FREUNDLICH PUMP-DOWN POWER LAW: SOLUTION KEY

PROBLEM

A vacuum chamber holds an organic solvent vapour. Its wall carries a carbon contamination layer that takes up the vapour according to a Freundlich isotherm. At t = 0 a pump is opened to the chamber. Find the pressure p(t), derive its late-time form

p(t) ≈ [A c a kT / ((1−a) S t)]^(1/(1−a)),

state the premises on which it rests, and evaluate it for one model chamber.

SYMBOLS AND CONVENTIONS

p: partial pressure of the vapour; p₀ > 0 is its value at t = 0
V: gas volume of the chamber
A: geometric wall area
N: number of adsorbed molecules per unit geometric area, including those held inside the carbon layer
c, a: constants of the isotherm N = c p^a
S: pumping speed, the gas volume removed per unit time, measured at chamber pressure
T: common temperature of gas and wall; k: Boltzmann constant

Since N is a number per area, c has the unit m⁻² Pa^(−a). The symbol ln is the natural logarithm.

PREMISES

P1. The vapour is a single ideal-gas species with uniform pressure and constant temperature. The gas therefore contains pV/(kT) molecules.

P2. The wall is in adsorption equilibrium with the gas at every instant, so N(t) = c p(t)^a, with c > 0 and 0 < a < 1 constant over the pressures passed through. Statements about t → ∞ use this premise down to p → 0.

P3. S is positive and constant. There is no leak, no return flow from the pump and no source of vapour other than the wall.

P4. The change of the gas content is neglected against the change of the wall content. This premise is used in parts 2, 3 and 5. Part 4 removes it and shows that the late law survives.

PART 1. MOLECULE BALANCE

The chamber contains, in gas and wall together,

M = pV/(kT) + A c p^a

molecules. During dt the pump removes the gas volume S dt, which by P1 contains p S dt/(kT) molecules. By P3 nothing else enters or leaves, so

dM/dt = −S p/(kT).

The chain rule gives d(p^a)/dt = a p^(a−1) dp/dt. Inserting M and multiplying by kT yields

[V + A c a kT p^(a−1)] dp/dt = −S p.   (1)

The first term in the bracket is the storage capacity of the gas. The second is that of the wall, expressed as an equivalent volume. Their ratio is

r(p) = V p^(1−a) / (A c a kT).   (2)

Because 1−a > 0, r falls as p falls: the wall gains weight in the balance as the pump-down proceeds. The reason is the slope of the isotherm, dN/dp = c a p^(a−1), which grows without bound as p → 0.

PART 2. SOLUTION WITHOUT GAS STORAGE

By P4, drop V from (1). For p > 0 both sides may be divided by p, and the variables separate:

A c a kT p^(a−2) dp = −S dt.

Integrate from the state (p₀, 0) to the state (p, t). Since a−2 ≠ −1, the power rule applies:

∫ p′^(a−2) dp′ from p₀ to p = [p^(a−1) − p₀^(a−1)]/(a−1)
= −[p^(−(1−a)) − p₀^(−(1−a))]/(1−a).

The right side integrates to −S t. Cancelling the minus signs gives

A c a kT [p^(−(1−a)) − p₀^(−(1−a))]/(1−a) = S t.

Define

B = A c a kT / ((1−a) S).   (3)

Then

p^(−(1−a)) = p₀^(−(1−a)) + t/B,   (4)

and raising both sides to the power −1/(1−a) gives

p(t) = [p₀^(−(1−a)) + t/B]^(−1/(1−a)).   (5)

Unit check. The product A c p^a is a pure number. Multiplied by kT it is an energy, Pa m³; divided by S it becomes Pa s. Hence B has the unit Pa^(1−a) s, and t/B has the unit of p^(−(1−a)), as (4) requires.

Check by substitution. Differentiating (4) gives −(1−a) p^(a−2) dp/dt = 1/B. With (3) this becomes A c a kT p^(a−2) dp/dt = −S, which is the separated equation. At t = 0, (5) returns p₀.

PART 3. THE LATE LAW AND ITS ERROR

Introduce the time

t₀ = B p₀^(−(1−a)).   (6)

Then p₀^(−(1−a)) = t₀/B, and (5) becomes

p(t) = [B/(t + t₀)]^(1/(1−a)).   (7)

The starting pressure thus enters as a shift of the time axis. For t much larger than t₀ the shift can be dropped, which leaves

p_L(t) = (B/t)^(1/(1−a)) = [A c a kT / ((1−a) S t)]^(1/(1−a)).   (8)

This is the required power law. The starting pressure has disappeared from it.

The error follows from the quotient of (7) and (8):

p/p_L = (1 + t₀/t)^(−1/(1−a)).

For t > 0 this is less than 1, so p_L lies above the solution (7). The function (1+y)^(−n) with n > 0 is strictly convex for y ≥ 0, so for y > 0 it lies above its tangent at y = 0, which is 1 − n y. With n = 1/(1−a) and y = t₀/t,

0 < 1 − p/p_L < t₀/((1−a) t).   (9)

The relative error therefore tends to zero at least as fast as 1/t.

The slope on a double logarithmic plot follows from (7):

−d ln p/d ln t = [1/(1−a)] · t/(t + t₀).   (10)

It rises from 0 at t = 0 towards 1/(1−a). Since 0 < a < 1, this final slope exceeds 1.

PART 4. GAS STORAGE RESTORED

Now keep V. Dividing (1) by S p gives

−dt = [V/(S p) + (A c a kT/S) p^(a−2)] dp.

The first term integrates to a logarithm and the second as in part 2:

t = (V/S) ln(p₀/p) + B [p^(−(1−a)) − p₀^(−(1−a))].   (11)

For 0 < p ≤ p₀ the right side is zero at p = p₀, increases strictly as p decreases, and grows without bound as p → 0. So each t ≥ 0 belongs to one pressure p(t) > 0, and p(t) → 0 as t → ∞.

Multiply (11) by p^(1−a)/B:

t p^(1−a)/B = 1 − (p/p₀)^(1−a) + [V/(S B)] p^(1−a) ln(p₀/p).   (12)

As t → ∞ the second term on the right vanishes because p → 0. For the third, put y = ln(p₀/p), so that y → ∞ and

p^(1−a) ln(p₀/p) = p₀^(1−a) y e^(−(1−a)y) → 0,

because the exponential decays faster than y grows. Hence t p^(1−a)/B → 1. Taking the power 1/(1−a) gives

p(t)/p_L(t) → 1 as t → ∞.

The late law (8) is therefore the limiting form of the full balance (1) for any fixed volume V.

The storage ratio on the late law shows when the gas term has lost its weight. Equation (8) gives p_L^(1−a) = B/t. Inserting this and (3) into (2) yields

r(p_L) = V/((1−a) S t).   (13)

Thus r is small once t is large compared with V/((1−a) S), the volume-exchange time V/S enlarged by the factor 1/(1−a). A small r at time t describes the storage at that time; the gas removed earlier enters through the logarithm in (11).

PART 5. CHECK AGAINST THE WALL INVENTORY

Whatever is still on the wall at time t has to leave through the pump later. On the late law the number pumped after t is

∫ S p_L(t′)/(kT) dt′ from t to ∞ = (S/kT) B^(1/(1−a)) ∫ t′^(−1/(1−a)) dt′.

The exponent 1/(1−a) exceeds 1, so the integral converges. Since 1/(1−a) − 1 = a/(1−a), its value is

[(1−a)/a] t^(−a/(1−a)).

Split B^(1/(1−a)) into B · B^(a/(1−a)). The number pumped becomes

[S B (1−a)/(a kT)] (B/t)^(a/(1−a)).

By (3) the bracket equals A c, and by (8) the remaining factor equals p_L^a. The result is

A c p_L^a = A N,

the wall inventory at time t. The prefactor a/(1−a) in the late law is thereby confirmed by counting molecules. The inventory itself falls as

N ∝ t^(−a/(1−a)),   (14)

which is slower than the fall of the pressure, because N is proportional to p^a with a < 1.

PART 6. CONSEQUENCES

Dependence on pump and wall. A, S and t enter (8) through the combination A/(S t). Doubling S at fixed t multiplies p_L by 2^(−1/(1−a)), a reduction by more than a factor of 2. Doubling A multiplies p_L by 2^(1/(1−a)).

Time to a target. Solving (8) for the time at which a target pressure p_f is reached gives

t_f = B p_f^(−(1−a)) = A c a kT p_f^(−(1−a)) / ((1−a) S).   (15)

Doubling S halves this time. Lowering the target by a factor of 10 lengthens it by the factor 10^(1−a), which is less than 10.

The boundary a = 1. For a linear isotherm N = c p, equation (1) reads (V + A c kT) dp/dt = −S p. Its solution is p = p₀ exp[−S t/(V + A c kT)], an exponential. The power law thus needs the condition a < 1, under which the wall capacity in (1) grows as the pressure falls.

PART 7. NUMERICAL ILLUSTRATION

Take a model chamber with a carbon-contaminated wall and an organic solvent vapour. The given data are

A = 2 m², V = 0.1 m³, S = 0.2 m³/s, T = 300 K, p₀ = 0.1 Pa, t = 3600 s.

The isotherm of the model is assumed: a = 0.4, and N_r = 10¹⁸ m⁻² at the reference pressure p_r = 0.001 Pa. The results belong to this model and not to a particular solvent.

Step 1: remove the fractional unit. From N_r = c p_r^a follows c = N_r p_r^(−a). Inserting this into (8) gives

p_L = p_r (τ/t)^(1/(1−a)), with τ = A N_r a kT/((1−a) S p_r).

Step 2: evaluate τ and the exponent.

τ = 27.6 s, 1/(1−a) = 1.67.

Step 3: evaluate the pressure.

p_L = 2.98 × 10⁻⁷ Pa.

Step 4: evaluate the wall content. The isotherm gives

N = N_r (p_L/p_r)^a = 3.89 × 10¹⁶ m⁻²,

compared with 6.31 × 10¹⁸ m⁻² at the start. The whole wall still holds A N = 7.78 × 10¹⁶ molecules, while the gas holds p_L V/(kT) = 7.20 × 10¹².

Step 5: check the neglected terms. The time shift from (6) is

t₀ = τ (p₀/p_r)^(−(1−a)) = 1.74 s,

so by (9) the starting pressure changes the result of part 2 by less than 0.081 %. The storage ratio from (13) is r = 2.3 × 10⁻⁴.

Solving the full relation (11) numerically for the pressure at the same time, with gas storage and starting pressure both included, gives

p = 2.990 × 10⁻⁷ Pa.

This is 0.21 % above the late law, whose value to the same number of figures is 2.983 × 10⁻⁷ Pa.

The full relation (11) is compared with the late law (8) in the plot of pressure against pumping time, with p₀ = 0.1 Pa, A = 2 m², V = 0.1 m³, S = 0.2 m³/s, T = 300 K and the assumed isotherm held fixed. Before the marked time t₀ the late law lies above the starting pressure, while the full solution stays below it. At long times the two curves merge into one straight line of slope −1/(1−a) on the double logarithmic axes.

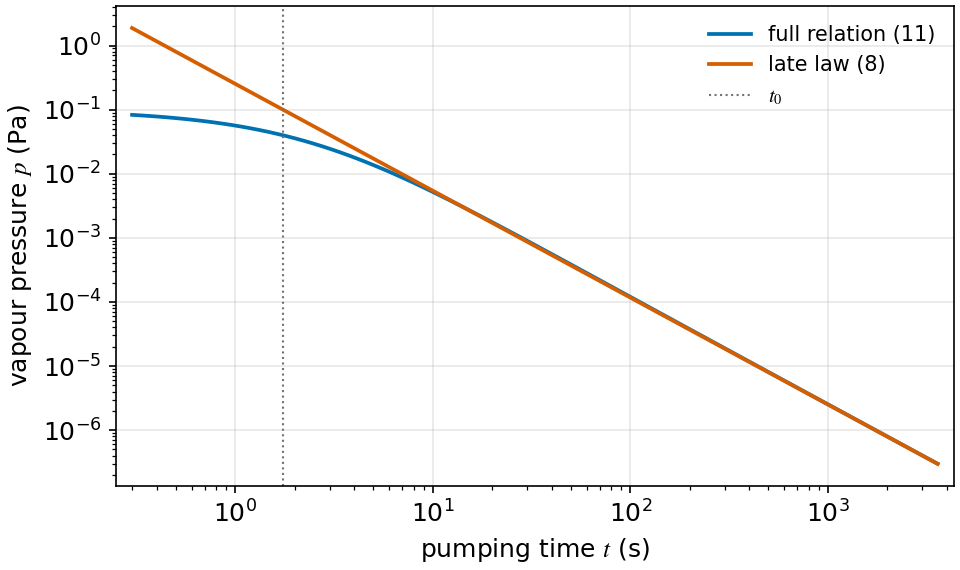

Answer: after 3600 s of pumping, the late law gives a solvent partial pressure of 2.98 × 10⁻⁷ Pa in the model chamber.